# Precession under a perpendicular polariser: a wrong frequency and its repair

## Model and conventions

I treat a thick Co-type free layer as one macrospin with unit vector $\mathbf m$, moment $M_sV$ and normal $\hat{\mathbf z}$. The polariser points along $+\hat{\mathbf z}$. There is no applied field and no in-plane anisotropy. The energy density is $\tfrac12\mu_0M_sM_{\rm eff}m_z^2$ with $M_{\rm eff}>0$, so the plane is easy and the effective field is

$$\mathbf B=-\mu_0M_{\rm eff}\,m_z\,\hat{\mathbf z}.$$

I take $\gamma=g\mu_B/\hbar>0$ and $e>0$, and count $I>0$ in the sense that drives $\mathbf m$ towards $+\hat{\mathbf z}$. The current delivers spin angular momentum at the rate $\hbar\eta I/(2e)$, with $\eta$ independent of angle, and the layer absorbs the part transverse to $\mathbf m$. Dividing by $M_sV/\gamma$ gives the equation of motion

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma a\,(\hat{\mathbf z}-m_z\mathbf m),\qquad a=\frac{\hbar\eta I}{2eM_sV}.$$

I abbreviate $\omega_M=\gamma\mu_0M_{\rm eff}$.

The pillar is circular, with a diameter of 60 nm, a free-layer thickness of 8 nm and a current of 2 mA. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $M_s$ | 1.4 × 10⁶ A/m |
| $M_{\rm eff}$ | 1.3 × 10⁶ A/m |
| $\alpha$ | 0.01 |
| $\eta$ (weak polariser) | 0.1 |
| $g$ | 2 |

All numbers below belong to this model.

## First attempt (WRONG)

**This attempt is wrong. I keep it to locate the fault.**

I look for a static state and take its small-angle frequency. In the plane at zero current, the Kittel formula with an in-plane field $B$ is $\omega=\gamma\sqrt{B(B+\mu_0M_{\rm eff})}$. It vanishes at $B=0$, so I discard that state.

The other candidate is $\mathbf m=\hat{\mathbf z}$. Every torque vanishes there, whatever the current, and the polariser pushes $\mathbf m$ that way. For small $m_x,m_y$ I drop damping and spin torque, which I expect to cancel over a cycle:

$$\dot m_x=\omega_M m_y,\qquad \dot m_y=-\omega_M m_x .$$

This is the Kittel mode of a normally magnetised film at zero field. I conclude

$$f_{\rm wrong}=\frac{\gamma\mu_0M_{\rm eff}}{2\pi},$$

which comes to 45.7 GHz. **This answer is wrong.**

## The symptom

The result contains neither $I$ nor $\eta$. It would give steady precession at zero current, where damping has no supply to balance it.

To see what happens near the pole, I restore the two dropped terms. With $\zeta=m_x+im_y$, the linearised equation is

$$(1-i\alpha)\,\dot\zeta=-(\gamma a+i\omega_M)\,\zeta .$$

The amplitude $|\zeta|$ therefore changes as $e^{\lambda t}$ with

$$\lambda=\frac{\alpha\omega_M-\gamma a}{1+\alpha^2}.$$

The two terms cancel at $\gamma a=\alpha\omega_M$ and at no other current. Here $\gamma a<\alpha\omega_M$, so $\lambda>0$. The deviation grows by a factor $e$ in 0.399 ns, and the magnetisation leaves the region where my small-angle equations hold.

## The faulty line

The fault is the step from "$\mathbf m=\hat{\mathbf z}$ is a static state" to "the oscillation has the small-angle frequency of that state". The field that drives the precession is proportional to $m_z$. Using $\omega_M$ sets $m_z=1$ before the torque balance has fixed $m_z$.

## Mended derivation

I use polar angles with $m_z=\cos\theta$ and azimuth $\varphi$. The two components of the equation of motion are

$$\dot\theta=-\alpha\sin\theta\,\dot\varphi-\gamma a\sin\theta,$$

$$\sin\theta\,\dot\varphi=-\omega_M\cos\theta\sin\theta+\alpha\dot\theta .$$

For steady precession away from the poles, $\dot\theta=0$ and $\sin\theta\neq0$. The first equation then fixes the frequency:

$$\dot\varphi=-\frac{\gamma a}{\alpha}.$$

The second fixes the tilt:

$$\dot\varphi=-\omega_M m_z .$$

The minus sign means clockwise rotation seen from $+\hat{\mathbf z}$ for $I>0$. With $f=|\dot\varphi|/2\pi$,

$$\boxed{f=\frac{\gamma\hbar\eta I}{4\pi e\,\alpha M_sV},\qquad m_z=\frac{2\pi f}{\gamma\mu_0M_{\rm eff}}}$$

At fixed $M_s$, $V$, $\alpha$ and $\eta$, the frequency does not depend on $M_{\rm eff}$. A larger $M_{\rm eff}$ lowers the tilt, and the product $M_{\rm eff}m_z$ stays the same.

**Does the layer reach this orbit?** Eliminating $\dot\varphi$ from the two component equations gives

$$\dot m_z=\frac{(1-m_z^2)(\gamma a-\alpha\omega_M m_z)}{1+\alpha^2}.$$

For $0<\gamma a<\alpha\omega_M$, the right side is positive below $m_z^*=\gamma a/(\alpha\omega_M)$ and negative above it. Every start with $|m_z|<1$ therefore approaches the orbit. Close to it, the deviation of $m_z$ decays at the rate $\alpha\omega_M(1-m_z^{*2})/(1+\alpha^2)$.

**Where does the branch end?** The tilt reaches 1 at

$$I_c=\frac{2e\,\alpha M_sV\mu_0M_{\rm eff}}{\hbar\eta},$$

which is 15.7 mA here. From $I_c$ upwards, $\dot m_z>0$ for every $|m_z|<1$. The magnetisation then moves to the pole, and no steady tilted orbit remains. The boxed result thus holds for $0<I<I_c$ under the premises of the model.

## Size of the error

At 2 mA the spin-torque field $a$ is 2.08 mT. The mended result is $f=$ 5.82 GHz with $m_z=$ 0.127, against the wrong 45.7 GHz. The ratio follows from the tilt relation:

$$\frac{f_{\rm wrong}}{f}=\frac{1}{m_z}=\frac{I_c}{I}.$$

The first attempt is too high by a factor of 7.86. Since $I_c\propto1/\eta$, a weaker polariser makes this factor larger at fixed current. A thicker layer does the same through $V$, if the other parameters are held fixed.

| $I$ (mA) | $m_z$ | $f$ (GHz) | $f_{\rm wrong}$ (GHz) | $f_{\rm wrong}/f$ |
|---|---|---|---|---|
| 2 | 0.127 | 5.82 | 45.7 | 7.86 |
| 4 | 0.254 | 11.6 | 45.7 | 3.93 |
| 8 | 0.509 | 23.3 | 45.7 | 1.96 |

The frequency doubles with the current, while the Kittel value stays put. The two meet in the limit $I\to I_c$, where the orbit shrinks onto the pole. The number from my first attempt is therefore the upper end of the precession branch, not the frequency at the working current.

The torque balance $\dot\theta=0$ of the mended derivation gives the rising line in the plot of frequency against current, drawn up to just below $I_c$ for $\alpha=$ 0.01, $\eta=$ 0.1 and the other parameters as above. The flat line is $f_{\rm wrong}$ from the first attempt. At the working current of 2 mA the two lie far apart, and the gap closes only as $I$ approaches $I_c$.

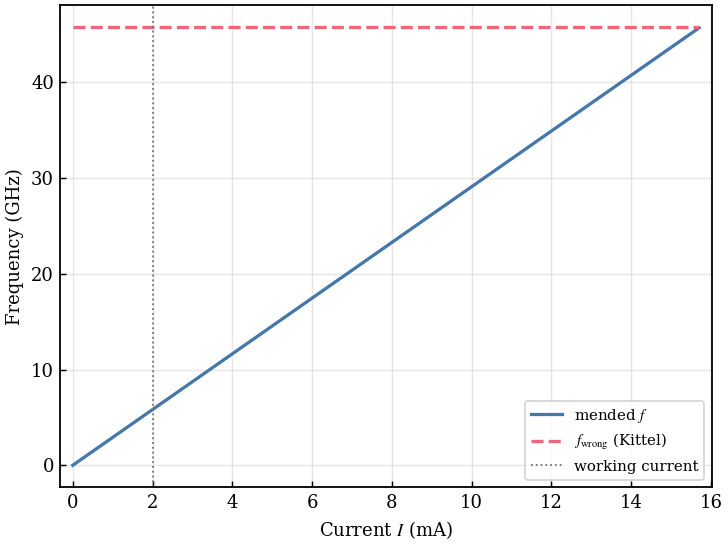

